McConnell superexchange and the tight-binding bridge: solution key

PROBLEM

A donor orbital |D⟩ and an acceptor orbital |A⟩ are joined by a chain of N bridge orbitals |1⟩, …, |N⟩, with N ≥ 1. Find the effective donor–acceptor coupling, its decay with bridge length, and its weak-hopping limit. Evaluate the results for a model permethylated oligosilane bridge.

Premises and conventions

1. The orbitals are orthonormal and the Hamiltonian is a one-electron Hamiltonian with real matrix elements.
2. Donor and acceptor have the same energy, which is taken as zero. Every bridge orbital has energy Δ > 0.
3. Neighbouring bridge orbitals are coupled by t ≠ 0. The end couplings are h_D = ⟨D|H|1⟩ and h_A = ⟨N|H|A⟩, both nonzero. All other couplings vanish.
4. The donor level lies outside the bridge band: Δ > 2|t|.
5. The coupling H_DA is the off-diagonal element of the effective two-state Hamiltonian, evaluated at the donor energy E = 0.
6. The transfer rate is the nonadiabatic golden-rule rate k = (2π/ħ)|H_DA|²F, and the Franck–Condon factor F is taken as independent of N.

(a) ELIMINATION OF THE BRIDGE [4 marks]

Write the state as c_D|D⟩ + Σ b_j|j⟩ + c_A|A⟩. Let B be the N × N bridge Hamiltonian, b the column of the b_j, and e_1 and e_N the unit columns of the end sites. Projecting the Schrödinger equation on the three parts gives

E c_D = h_D b_1,
E b = B b + h_D c_D e_1 + h_A c_A e_N,
E c_A = h_A b_N.

If E is not an eigenvalue of B, the middle line can be solved for b:

b = G(E)(h_D c_D e_1 + h_A c_A e_N), with G(E) = (E − B)⁻¹.

Inserting b_1 and b_N in the outer lines leaves two equations:

E c_D = h_D² G_11(E) c_D + h_D h_A G_1N(E) c_A,
E c_A = h_D h_A G_N1(E) c_D + h_A² G_NN(E) c_A.

B is real and symmetric, so G_N1 = G_1N. By premise 5,

H_DA = h_D h_A G_1N(0).   (1)

Part (c) shows that det B > 0, so E = 0 is not an eigenvalue of B and G(0) exists.

Meaning of H_DA as a splitting. Take h_D = h_A = h. Reversing the order of the sites leaves B unchanged, so G_11 = G_NN. The two equations then have solutions with c_A = ±c_D, whose energies obey

E_± = h²[G_11(E_±) ± G_1N(E_±)].

G(E) is smooth near E = 0, so the two roots that tend to zero with h are of order h². Replacing E_± by 0 inside G therefore changes the right-hand side at order h⁴, and

|E_+ − E_−| = 2|H_DA| + O(h⁴) at fixed N, Δ and t.   (2)

(b) REDUCTION TO A DETERMINANT [4 marks]

At E = 0, G(0) = −B⁻¹. The matrix B has Δ on the diagonal, t on the two adjacent diagonals and zeros elsewhere. Let P_N = det B. The cofactor formula for the inverse gives

(B⁻¹)_1N = (−1)^(N+1) m / P_N,

where m is the determinant left after deleting row N and column 1 of B.

The remaining rows are 1, …, N−1 and the remaining columns are 2, …, N. The diagonal entries of this smaller matrix are B_(i,i+1) = t. Entries to the right of them belong to sites at least two steps apart and vanish. The smaller matrix is thus lower triangular, and m = t^(N−1). For N = 1 it is empty and m = 1, which agrees with the same formula.

Equation (1) becomes

H_DA = (−1)^N h_D h_A t^(N−1) / P_N.   (3)

(c) THE DETERMINANT AND THE CLOSED FORM [5 marks]

Expand P_N along its last row. The entry Δ multiplies P_(N−1). The entry t multiplies a minor whose last column has the single nonzero entry t, and this minor equals t P_(N−2). With the cofactor sign,

P_N = Δ P_(N−1) − t² P_(N−2), with P_0 = 1 and P_1 = Δ.   (4)

The trial solution P_N = λ^N requires λ² − Δλ + t² = 0. The two roots have sum Δ and product t². Because Δ > 2|t|, a real q > 0 is defined by

cosh q = Δ/(2|t|),   (5)

and the roots are λ = |t|e^q and λ = |t|e^(−q): their sum is 2|t|cosh q = Δ and their product is t². They are distinct, so the general solution is

P_N = |t|^N (u e^(Nq) + v e^(−Nq)).

The starting values give

u + v = 1,
u e^q + v e^(−q) = e^q + e^(−q).

Putting v = 1 − u in the second line gives u(e^q − e^(−q)) = e^q. Hence u = e^q/(2 sinh q) and v = −e^(−q)/(2 sinh q), so

P_N = |t|^N sinh((N+1)q) / sinh q.   (6)

This is positive, as part (a) required. Taking the magnitude of (3) yields

|H_DA| = |h_D h_A / t| · sinh q / sinh((N+1)q).   (7)

Check for N = 1. Since sinh 2q = 2 sinh q cosh q, equation (7) gives |h_D h_A|/(2|t|cosh q) = |h_D h_A|/Δ. This is the second-order result for a single intermediate level.

Bridge below the donor level. If the bridge energy is −Δ instead of Δ, the matrix −B has diagonal Δ and neighbour elements −t. Recursion (4) contains t only as t², so det(−B) is again P_N. The minor m keeps the magnitude |t|^(N−1). Equation (7) therefore holds with Δ read as the distance between the levels.

(d) DECAY WITH BRIDGE LENGTH [4 marks]

Let each bridge site add a length a. Define the decay constant between N and N+1 sites by

β_N = (1/a) ln(k_N / k_(N+1)).

With F independent of N, equation (7) gives

β_N = (2/a) ln[ sinh((N+2)q) / sinh((N+1)q) ].

To separate the exponential part, put x = (N+1)q and use the addition theorem:

sinh(x+q) = sinh x cosh q + cosh x sinh q
= e^q sinh x + (cosh x − sinh x) sinh q
= e^q sinh x + e^(−x) sinh q.

Dividing by sinh x gives

β_N = (2/a) ln[ e^q + 2 sinh q / (e^(2(N+1)q) − 1) ].   (8)

The second term in the bracket is positive, decreases as N grows and tends to zero. Thus β_N falls towards the limit

β = 2q/a = (2/a) arccosh(Δ/(2|t|)).   (9)

The rate of a long bridge is therefore proportional to exp(−βNa), with β fixed by the ratio Δ/|t| and the length a. The end couplings set the prefactor and do not enter β.

Band edge. Let Δ approach 2|t| from above at fixed N. Then q → 0 and sinh q / sinh((N+1)q) → 1/(N+1), so

|H_DA| → |h_D h_A / t| / (N+1).

The exponential decay has become an algebraic one, in agreement with β → 0 in (9).

(e) THE McCONNELL LIMIT [5 marks]

Write B = Δ + tT, where T has the entry 1 for neighbouring sites and 0 otherwise. Each row of T has at most two entries 1, so no eigenvalue of T exceeds 2 in magnitude. Because 2|t| < Δ, the geometric series converges:

G(0) = −(1/Δ) Σ (−t/Δ)^m T^m, summed over m = 0, 1, 2, …   (10)

The element (T^m)_1N counts the walks of m steps from site 1 to site N. It is zero for m < N−1. For m = N−1 there is one walk, the direct one. Keeping this leading term gives McConnell's formula:

H_Mc = −(h_D h_A/Δ)(−t/Δ)^(N−1),
|H_Mc| = |h_D h_A/Δ| (|t|/Δ)^(N−1).   (11)

First correction. Put w = t²/Δ² and P_N = Δ^N p_N(w). Recursion (4) becomes p_N = p_(N−1) − w p_(N−2), with p_0 = p_1 = 1. At w = 0 every p_N equals 1. The slope s_N of p_N at w = 0 thus obeys s_N = s_(N−1) − 1 with s_1 = 0, which gives s_N = −(N−1). By (3), the coupling contains 1/p_N, so

|H_DA| = |H_Mc| [1 + (N−1)t²/Δ² + O(t⁴/Δ⁴)] at fixed N.   (12)

In terms of (10), the N−1 corrections of lowest order are the walks of N+1 steps, in which the electron steps back once.

Closed ratio. From (5), Δ/|t| = e^q + e^(−q) = e^q(1 + e^(−2q)). Dividing (7) by (11) gives

|H_DA|/|H_Mc| = (Δ/|t|)^N sinh q / sinh((N+1)q)
= (1 + e^(−2q))^N (1 − e^(−2q)) / (1 − e^(−2(N+1)q)).   (13)

For N = 1 the ratio is 1. For N ≥ 2 it exceeds 1: all P_N are positive, so (4) gives P_N < Δ P_(N−1), and repeated use gives P_N < Δ^N. At fixed q the ratio grows without bound as N increases. The limit Δ ≫ |t| leading to (11) must therefore be taken at fixed N.

Decay constant. Equation (11) implies

β_Mc = (2/a) ln(Δ/|t|),   (14)

and therefore

β_Mc − β = (2/a) ln(1 + e^(−2q)) > 0.   (15)

The difference vanishes for Δ/|t| → ∞, because q then tends to infinity. At finite Δ/|t|, McConnell's formula gives too steep a decay for this Hamiltonian.

The dimensionless decay constants βa from (9) and β_Mc a from (14), both for long bridges, are plotted against Δ/|t|. At the band edge, Δ/|t| = 2, the full result falls to zero, while McConnell's formula still gives 1.39. The two curves approach each other as Δ/|t| grows.

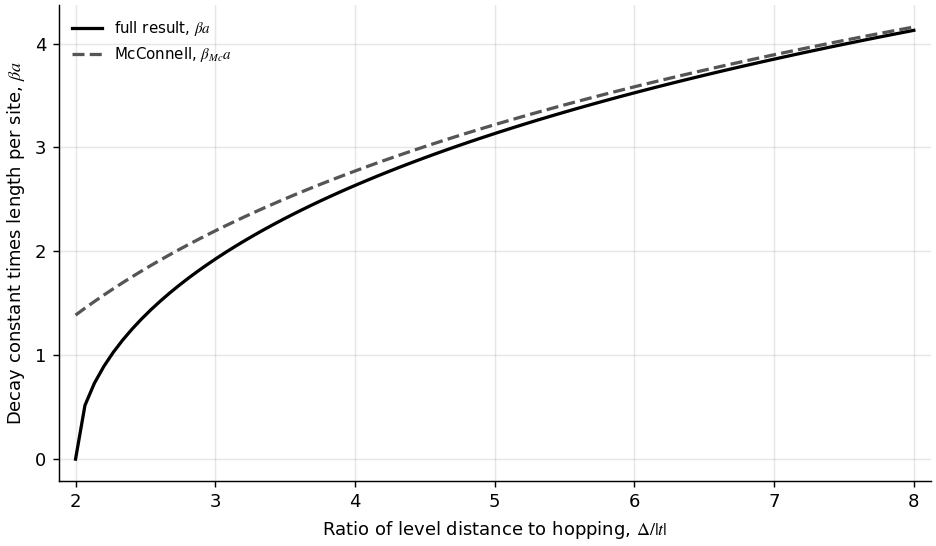

(f) NUMERICAL ILLUSTRATION: A PERMETHYLATED OLIGOSILANE BRIDGE [3 marks]

Consider a donor and an acceptor joined by the chain –(SiMe₂)_N– with N = 6 and Me = CH₃. In the model, each SiMe₂ unit is represented by one bridge orbital. The following parameters are assumed:

level distance Δ = 2.0 eV,
hopping |t| = 0.8 eV,
end couplings h_D = h_A = 0.1 eV,
length per unit a = 0.2 nm.

The condition Δ > 2|t| is met, since 2|t| = 1.60 eV.

Step 1. Equation (5) gives cosh q = 1.25 and q = 0.693.

Step 2. Equation (7) gives the coupling

|H_DA| = 0.146 meV.

Step 3. McConnell's formula (11) gives

|H_Mc| = 0.0512 meV.

The full coupling is larger by the factor 2.86. With the same Franck–Condon factor, the rate is larger by the square of this, 8.19. The first correction in (12), (N−1)t²/Δ² = 0.800, is more than one half, so these parameters lie outside the weak-hopping limit.

Step 4. Equations (9) and (14) give the decay constants

β = 6.93 nm⁻¹,
β_Mc = 9.16 nm⁻¹.

At this length, β_N from (8) differs from β by less than one part in a thousand.

Step 5. As a check on (2), the full 8 × 8 Hamiltonian is diagonalised with the same parameters. Half the distance between its two lowest levels is 0.142 meV. This agrees with |H_DA| to within one twentieth, and the remainder is the O(h⁴) term of (2).

Final answer for the model bridge: |H_DA| = 0.146 meV and β = 6.93 nm⁻¹.